# Analogue dot product: the thermal-noise bound is not the system energy

## Setting and conventions

A crosspoint column has $N$ cells. Cell $i$ has conductance $G_i$ (the weight) and is held at voltage $V_i$ (the input) for a time $t$. An integrating amplifier holds the column at virtual ground and collects the charge $t\sum_i G_iV_i$. A converter digitises this charge. One read counts as $N$ multiplications.

**Problem.** Find the energy $E_\mathrm{sys}$ drawn from the supply for one digitised full-scale dot product. Take an HfO₂ column with $N$ = 256, a signal-to-noise ratio of 60 dB and $T$ = 300 K.

- Full scale: every cell has its largest conductance $g$ and every input equals the read voltage $V$. The column conductance is $G=Ng$ and the signal charge is $Q=GVt$.
- $\mathrm{SNR}=Q^2/\sigma^2$ is a power ratio, with $\sigma^2$ the variance of the reading expressed as a charge. In decibels it is $10\log_{10}\mathrm{SNR}$, so the target is SNR = 1.00 × 10⁶.
- Spectral densities are one-sided. White noise of density $S$ has autocorrelation $(S/2)\,\delta(\tau)$, so its integral over a time $t$ has variance $St/2$.
- Noise sources are independent, so their variances add.

**Model.** All parameters in this list are assumed. Results that use them belong to the model, not to HfO₂.

- Cells: ohmic, with $g$ = 1 µS, read at $V$ = 0.1 V. Their noise is Johnson current noise of density $4k_BTG_i$. The lines have no resistance or capacitance.
- Row drivers: noiseless linear regulators that pass the cell current from a supply at $V_{DD}$ = 1 V.
- Amplifier: infinite gain and bandwidth. Its input stage has transconductance $g_m$, draws a bias current $I_b=g_m/\eta$ from the supply during $t$, and has white input voltage noise of density $4k_BT\gamma/g_m$. Here $\eta$ = 20 V⁻¹ and $\gamma$ = 1. Later stages draw no energy.
- Converter: $B$ bits. It reads the collected charge in steps $\Delta=Q/2^B$, without clipping and with an error uniform over one step. A conversion costs $w\,2^B$, with an assumed energy per step $w$ = 5 fJ.

## The wrong attempt

**This attempt is wrong, and so is its answer.**

Treat the virtual ground as noiseless. The cells give a current noise of density $4k_BTG$, so

$$\sigma^2=2k_BTGt. \tag{W1}$$

Divide the squared signal by this variance:

$$\mathrm{SNR}=\frac{(GVt)^2}{2k_BTGt}=\frac{GV^2t}{2k_BT}. \tag{W2}$$

The numerator is the Joule heat in the cells, $E_\mathrm{cell}=GV^2t$. The target is therefore met when $E_\mathrm{cell}$ equals

$$E_0\equiv 2k_BT\,\mathrm{SNR}. \tag{W3}$$

The cells do the multiplying and adding, so take their energy as the cost of the operation:

$$E_\mathrm{sys}=E_0. \qquad \text{(wrong)} \tag{W4}$$

**Wrong answer:** the supply delivers 8.28 fJ per dot product, in a read lasting $t_0=E_0/(GV^2)$ = 3.24 ns. That is 0.0324 fJ per multiplication, or 3.09 × 10¹⁶ multiplications per joule.

## The symptom

The answer contains none of $V_{DD}$, $\eta$, $\gamma$ and $w$. The Joule heat in the cells uses up the whole claimed energy, which leaves nothing for the circuits that drive and read them. Three checks show the conflict.

**1. Charge.** The signal charge $Q=E_0/V$ comes from the supply. Delivering it costs $V_{DD}Q$ = 82.8 fJ, already more than the claimed total.

**2. Amplifier.** Its noise voltage $e_n$ displaces the virtual ground and drives a current $Ge_n$ through the column. The added charge variance is

$$\sigma_\mathrm{amp}^2=G^2\,\frac{4k_BT\gamma}{g_m}\,\frac t2=2k_BTGt\,x,\qquad x\equiv\frac{\gamma G}{g_m}. \tag{1}$$

With no energy for bias, $g_m\to0$ and this variance diverges. Grant the amplifier a second $E_0$, so that $I_b=E_0/(V_{DD}t_0)$. Then $x$ = 5, and the ratio falls by the factor $1+x$ to 52.2 dB before any quantisation.

**3. Converter.** The whole claimed energy pays for $E_0/w$ = 1.66 steps. A one-bit conversion needs two.

## The faulty line

The fault is (W4). Lines (W1) to (W3) hold for the cells with a noiseless virtual ground, and what they give is a lower bound.

For arbitrary inputs, $E_\mathrm{cell}=t\sum_iG_iV_i^2$. The Cauchy–Schwarz inequality, $(\sum_iG_iV_i)^2\le\sum_iG_i\,\sum_iG_iV_i^2$, gives

$$\frac{\left(t\sum_iG_iV_i\right)^2}{2k_BTt\sum_iG_i}\le\frac{E_\mathrm{cell}}{2k_BT},$$

with equality when all the voltages are equal. Readout noise lowers the ratio further, and the peripheral circuits draw energy of their own. The line should read

$$E_\mathrm{sys}\ge E_\mathrm{cell}\ge E_0=2k_BT\,\mathrm{SNR}. \tag{2}$$

Turning (2) into an equality makes two omissions. It drops the energy of the periphery, and it gives the cells the entire noise allowance.

## The mended derivation

**Noise budget.** An error uniform over one step has variance $\Delta^2/12$. Add this to (W1) and (1), and divide by $Q^2$:

$$\frac1{\mathrm{SNR}}=\frac{2k_BT}{E_\mathrm{cell}}(1+x)+\frac1{12\cdot4^B}. \tag{3}$$

Let $q=\mathrm{SNR}/(12\cdot4^B)$ be the share of the allowed variance taken by quantisation. The target can be met if $q<1$, and it then requires

$$E_\mathrm{cell}=E_0\,\frac{1+x}{1-q}. \tag{4}$$

**Energy budget.** Drivers and cells together draw

$$V_{DD}Q=b\,E_\mathrm{cell},\qquad b\equiv\frac{V_{DD}}{V}.$$

With $g_m=\gamma G/x$, the amplifier draws

$$V_{DD}I_bt=\frac ax\,E_\mathrm{cell},\qquad a\equiv\frac{\gamma V_{DD}}{\eta V^2}.$$

Add the converter and insert (4):

$$E_\mathrm{sys}=\frac{E_0}{1-q}\,(1+x)\left(b+\frac ax\right)+w\,2^B. \tag{5}$$

**Best bias.** Small $x$ costs bias current, and large $x$ costs read time. Complete the square:

$$(1+x)\left(b+\frac ax\right)=\left(\sqrt a+\sqrt b\right)^2+\left(\sqrt{bx}-\sqrt{a/x}\right)^2.$$

The minimum lies at $x=\sqrt{a/b}$. For the stated model, at full scale and given $V$ and $B$, the least supply energy is

$$\boxed{E_\mathrm{sys}=2k_BT\,\mathrm{SNR}\;\frac{\left(\sqrt a+\sqrt b\right)^2}{1-q}+w\,2^B} \tag{6}$$

The first term is the analogue part: cells, drivers and amplifier. Equation (6) reduces to $E_0$ for $V_{DD}=V$, $\gamma\to0$, $w=0$ and $B\to\infty$. These are the hidden premises of (W4): lossless drivers, a noiseless amplifier and a free converter of unlimited resolution.

**Best resolution.** The smallest integer with $q<1$ is $B$ = 9, which gives $q$ = 0.318. The analogue part is then 354 fJ. One more bit would add 2560 fJ to the converter, more than the entire analogue part, so the smallest $B$ is the best here.

## Size of the error

The model has $a$ = 5 and $b$ = 10, so $x$ = 0.707. The operating point is $g_m$ = 362 µS, $I_b$ = 18.1 µA and $t$ = 8.10 ns.

| Item | Wrong attempt (fJ) | Mended (fJ) | Share of mended total (%) |
|---|---|---|---|
| Cells | 8.28 | 20.7 | 0.711 |
| Loss in the drivers | 0 | 187 | 6.40 |
| Amplifier | 0 | 147 | 5.03 |
| Converter | 0 | 2560 | 87.9 |
| Total per column | 8.28 | 2910 | |
| Per multiplication | 0.0324 | 11.4 | |

The attempt underestimates the model's supply energy by the factor

$$\frac{E_\mathrm{sys}}{E_0}=\frac{\left(\sqrt a+\sqrt b\right)^2}{1-q}+\frac{w\,2^B}{E_0},$$

which is **352**. The model performs 8.79 × 10¹³ multiplications per joule, against the claimed 3.09 × 10¹⁶.

- The converter dominates, taking 87.9 % of the supply energy.
- The cells themselves need 2.50 times $E_0$, because they share the noise allowance with the readout.
- A free converter of unlimited resolution would still leave a factor $(\sqrt a+\sqrt b)^2$ = 29.1.
- Neither $E_0$ nor (6) contains $N$. At fixed column SNR, the bound and the model's supply energy per multiplication both fall as $1/N$, so a longer column leaves the error factor unchanged.

The signal-to-noise ratio is varied in the figure, which compares the bound $E_0$ with the supply energy (6) at the best integer $B$, for $T$ = 300 K, $a$ = 5, $b$ = 10 and $w$ = 5 fJ. At low ratios, and still at the target of 60 dB, the converter dominates; its least cost, set by the smallest $B$ with $q<1$, rises in steps roughly as $\sqrt{\mathrm{SNR}}$. The analogue part grows roughly as $\mathrm{SNR}$ and takes over at high ratios, but $E_\mathrm{sys}$ always stays above the free-converter line at 29.1 times $E_0$.

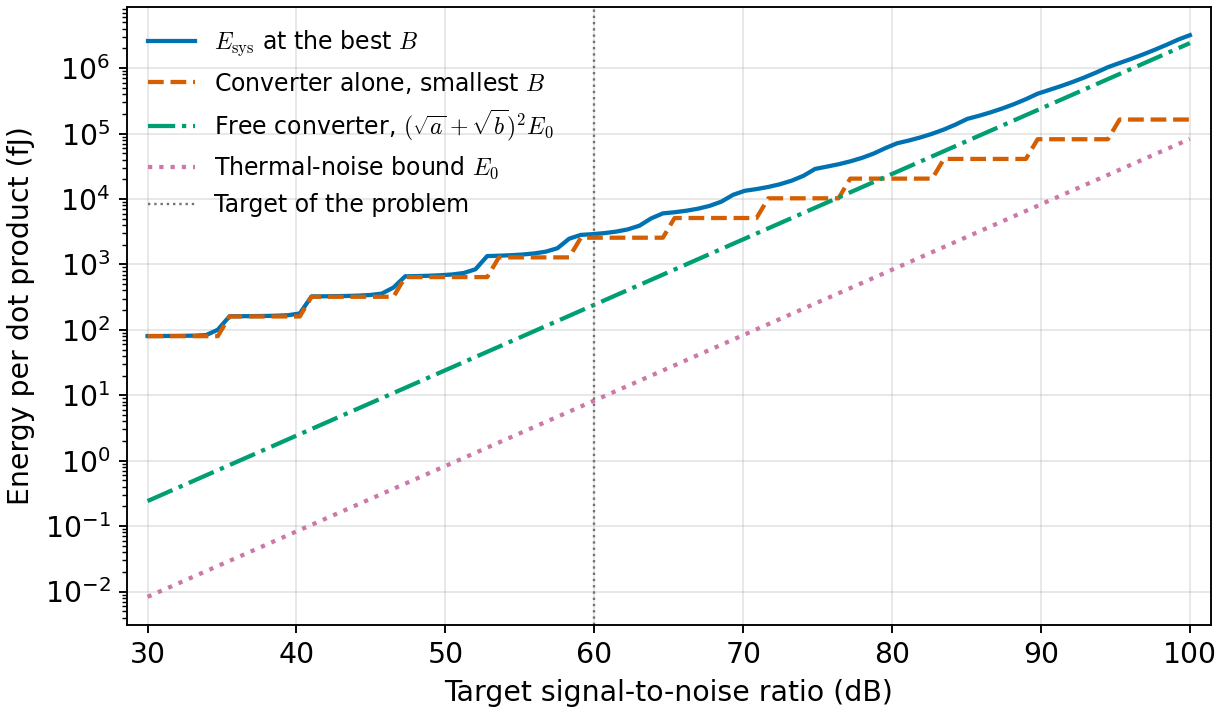

